# Onsager escape averaged over thermalisation distances

## Problem

An ionising event in a resist film leaves a cation and an electron. The electron loses its excess energy and comes to thermal equilibrium at a distance $r$ from the cation. From then on the pair either recombines or separates for good. Find the fraction that separates in a model of a low-permittivity polystyrene film at room temperature.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 298 K | given |
| Relative permittivity | $\varepsilon_r$ | 2.5 | assumed |
| Mean thermalisation distance | $b$ | 5 nm | assumed |
| Target escape probability, part (d) | $P^*$ | 0.1 | given |
| Permittivity increment, part (e) | $\Delta\varepsilon_r$ | 0.1 | given |

**Premises**

- The pair is isolated, no external field acts, and the film is an unbounded uniform dielectric.
- The relative motion is overdamped diffusion with a constant coefficient $D$ that obeys the Einstein relation.
- The pair recombines at first contact. The contact radius $a$ is taken to zero.
- The initial distances have the radial density
$$p(r)=\frac{1}{b}\,e^{-r/b},\qquad r>0 .$$
Here $p(r)\,dr$ is the probability of a distance between $r$ and $r+dr$ in any direction, so the factor $4\pi r^2$ of the spherical shell is already included.

**Questions**

(a) At what distance does the Coulomb energy equal $k_BT$ in magnitude?

(b) What is the escape probability of a pair that starts at a fixed distance $r$, and what is its value at $r=b$?

(c) What is the escape probability averaged over $p(r)$, and which pairs supply it?

(d) Which $b$ would raise the average to $P^*$ at the same $T$ and $\varepsilon_r$?

(e) How does the average respond to a small change of $\varepsilon_r$?

## Solution

### (a) The Onsager radius

The potential energy of the pair is

$$U(r)=-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r}.$$

Setting $|U(r_c)|=k_BT$ gives the Onsager radius

$$r_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT},\qquad \frac{U(r)}{k_BT}=-\frac{r_c}{r}.$$

The two quantities needed are:

- $e^2/(4\pi\varepsilon_0)$ = 1.440 eV nm
- $k_BT$ = 0.02568 eV

Dividing the first by $\varepsilon_r$ and by the second cancels the electronvolts and leaves a length:

$r_c$ = (1.440 eV nm) / (2.5 × 0.02568 eV) = **22.4 nm**.

The mean thermalisation distance of 5 nm is shorter than this, so a pair at the mean distance is bound by more than $k_BT$. The ratio that controls the rest of the problem is

$$x=\frac{r_c}{b},$$

with the value 4.486.

### (b) Escape from a fixed distance

Let $\varphi(r)$ be the probability that a pair starting at distance $r$ reaches a large radius $R$ before it reaches the contact radius $a$. During a short time $dt$ the relative position changes by a random step $\boldsymbol\delta$. Its mean is the drift, and each Cartesian component has the variance $2D\,dt$:

$$\langle\boldsymbol\delta\rangle=-\frac{D}{k_BT}\nabla U\,dt=-\frac{D\,r_c}{r^2}\,\hat{\mathbf r}\,dt .$$

The drift points inwards, as it must for attraction. The chance of escape before the step equals the average chance after it. Expanding $\varphi(\mathbf r+\boldsymbol\delta)$ to first order in $dt$ therefore gives

$$D\,\nabla^2\varphi-\frac{D\,r_c}{r^2}\frac{d\varphi}{dr}=0 .$$

The coefficient $D$ cancels. With the radial form of the Laplacian,

$$\frac{d^2\varphi}{dr^2}+\left(\frac{2}{r}-\frac{r_c}{r^2}\right)\frac{d\varphi}{dr}=0 .$$

Multiplication by $r^2e^{r_c/r}$ turns the left side into a single derivative:

$$\frac{d}{dr}\left(r^2e^{r_c/r}\frac{d\varphi}{dr}\right)=0 .$$

Hence $d\varphi/dr$ is proportional to $e^{-r_c/r}/r^2$, and $\varphi$ is a constant plus a multiple of $e^{-r_c/r}$. The conditions $\varphi(a)=0$ and $\varphi(R)=1$ fix both constants:

$$\varphi(r)=\frac{e^{-r_c/r}-e^{-r_c/a}}{e^{-r_c/R}-e^{-r_c/a}} .$$

Final separation means $R\to\infty$, where $e^{-r_c/R}\to1$. The contact radius goes to zero, where $e^{-r_c/a}\to0$. What remains is

$$\boxed{\varphi(r)=e^{-r_c/r}}$$

At $r=b$ this is $e^{-x}$ = **0.0113**.

### (c) The average over starting distances

Weight each starting distance with its density:

$$P=\int_0^\infty \frac{1}{b}\,e^{-r/b}\,e^{-r_c/r}\,dr .$$

The density has the unit 1/nm and $dr$ the unit nm, so $P$ is a pure number. Put $r=bt$, where $t$ is dimensionless:

$$P=\int_0^\infty e^{-t-x/t}\,dt .$$

Parts (c) to (e) need three integrals of this kind, so define

$$M_\nu=\int_0^\infty t^{\nu-1}e^{-t-x/t}\,dt,\qquad P=M_1 .$$

Substitute $t=\sqrt{x}\,e^{u}$. Then $t^{\nu-1}dt=x^{\nu/2}e^{\nu u}\,du$, and the exponent becomes symmetric in $u$:

$$t+\frac{x}{t}=\sqrt{x}\left(e^{u}+e^{-u}\right)=z\cosh u,\qquad z=2\sqrt{x}=2\sqrt{\frac{r_c}{b}} .$$

The part of $e^{\nu u}$ that is odd in $u$ integrates to zero, so

$$M_\nu=2x^{\nu/2}\int_0^\infty e^{-z\cosh u}\cosh(\nu u)\,du=2x^{\nu/2}K_\nu(z).$$

The last step uses the integral representation of the modified Bessel function of the second kind, $K_\nu(z)$, for $z>0$. With $\nu=1$ and $2\sqrt{x}=z$,

$$\boxed{P=z\,K_1(z),\qquad z=2\sqrt{r_c/b}}$$

Now insert the data:

- $z$ = 2 × √(22.43 nm / 5 nm) = 4.236
- $K_1(z)$ = 0.009540
- $P$ = 4.236 × 0.009540 = **0.0404**

Thus 4.04 % of the pairs in the model escape. This is 3.59 times the value found in part (b) for a pair at the mean distance. Replacing the distribution by its mean would underestimate the escape by that factor.

**Which pairs escape?** The fraction of all pairs that start beyond $b$ is $e^{-1}$ = 0.368. Their share of the escaping pairs is

$$S=\frac{1}{P}\int_1^\infty e^{-t-x/t}\,dt .$$

Numerical integration gives $S$ = 0.981. A minority of the pairs, those in the tail of the distribution, supplies most of the escape.

The mean starting distance of the escaping pairs shows the same selection. It is the average of $r=bt$ with the weight $e^{-t-x/t}$:

$$\langle r\rangle_{\rm esc}=b\,\frac{M_2}{M_1}=b\sqrt{x}\,\frac{K_2(z)}{K_1(z)}=\sqrt{r_c b}\,\frac{K_2(z)}{K_1(z)} .$$

The square root of nm × nm gives a length. Its value is 10.59 nm, and the Bessel ratio is 1.371. Hence $\langle r\rangle_{\rm esc}$ = **14.5 nm**, compared with 5 nm for all pairs.

### (d) The thermalisation distance for a target escape probability

In $P=\int_0^\infty e^{-t-x/t}dt$ the integrand falls at every $t>0$ when $x$ rises. The integral therefore decreases steadily from 1 at $x\to0$ towards 0 at $x\to\infty$. A target between 0 and 1 has one solution $z^*$ of

$$z^*K_1(z^*)=P^* .$$

For $P^*$ = 0.1 a numerical root search gives $z^*$ = 3.214. Inverting $z^*=2\sqrt{r_c/b^*}$ yields

$$b^*=\frac{4r_c}{(z^*)^2},$$

so $b^*$ = 4 × 22.43 nm / (3.214)² = **8.68 nm**.

The averaged escape probability rises with $b$ and meets the target $P^*$ at $b^*$, and over the whole range shown it lies above the escape probability of a pair that starts exactly at the mean distance. The plot compares $zK_1(z)$ with $e^{-r_c/b}$ as functions of $b$, with $T$ = 298 K and $\varepsilon_r$ = 2.5 held fixed.

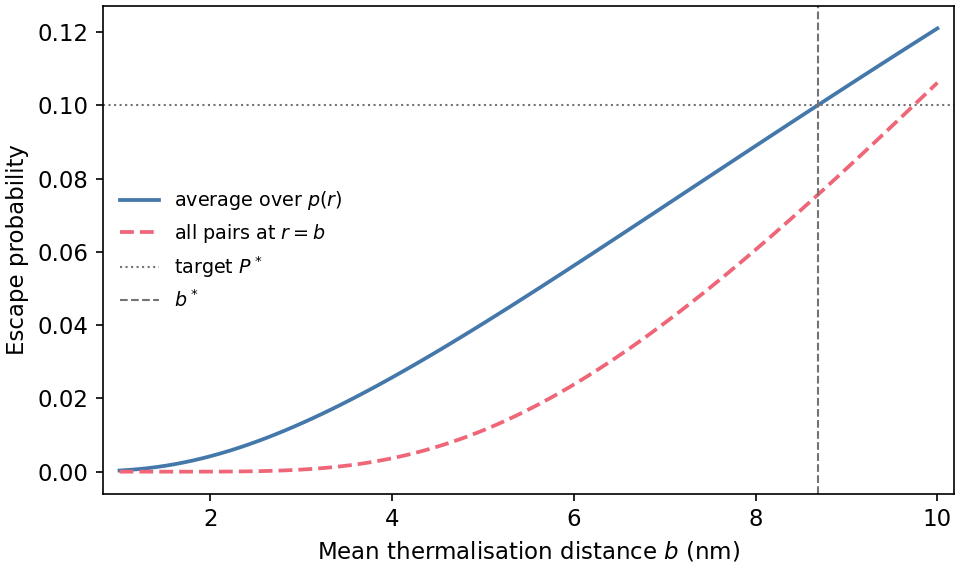

The mean thermalisation distance would have to grow by a factor of 1.74. Since

$$x=\frac{e^2}{4\pi\varepsilon_0k_B}\,\frac{1}{\varepsilon_r T b},$$

the escape probability depends on $\varepsilon_r$, $T$ and $b$ through their product. At unchanged $T$ and $b$, the same target would thus require a relative permittivity of 4.34.

### (e) Sensitivity to the permittivity

Differentiate $P$ under the integral sign:

$$\frac{dP}{dx}=-\int_0^\infty\frac{1}{t}\,e^{-t-x/t}\,dt=-M_0=-2K_0(z).$$

At fixed $T$ and $b$, $x$ is proportional to $1/\varepsilon_r$, so $d\ln x=-d\ln\varepsilon_r$. The logarithmic sensitivity is

$$n=\frac{d\ln P}{d\ln\varepsilon_r}=-\frac{x}{P}\frac{dP}{dx}=\frac{2xK_0(z)}{zK_1(z)}=\frac{z\,K_0(z)}{2K_1(z)},$$

where the last step uses $x=z^2/4$. With $K_0(z)$ = 0.008577, the data give $n$ = **1.90**.

For an increment of 0.1 on a permittivity of 2.5, the first-order estimate is

$$\frac{\Delta P}{P}\approx n\,\frac{\Delta\varepsilon_r}{\varepsilon_r},$$

which amounts to 7.62 %. Evaluating $zK_1(z)$ again with the increased permittivity gives a rise of 7.67 %.

Because $P$ depends on the product $\varepsilon_rTb$, the same $n$ gives the response to a small relative change of $b$ at fixed $\varepsilon_r$ and $T$. An error of 1 % in the assumed thermalisation distance thus shifts the calculated escape probability by about 1.90 %.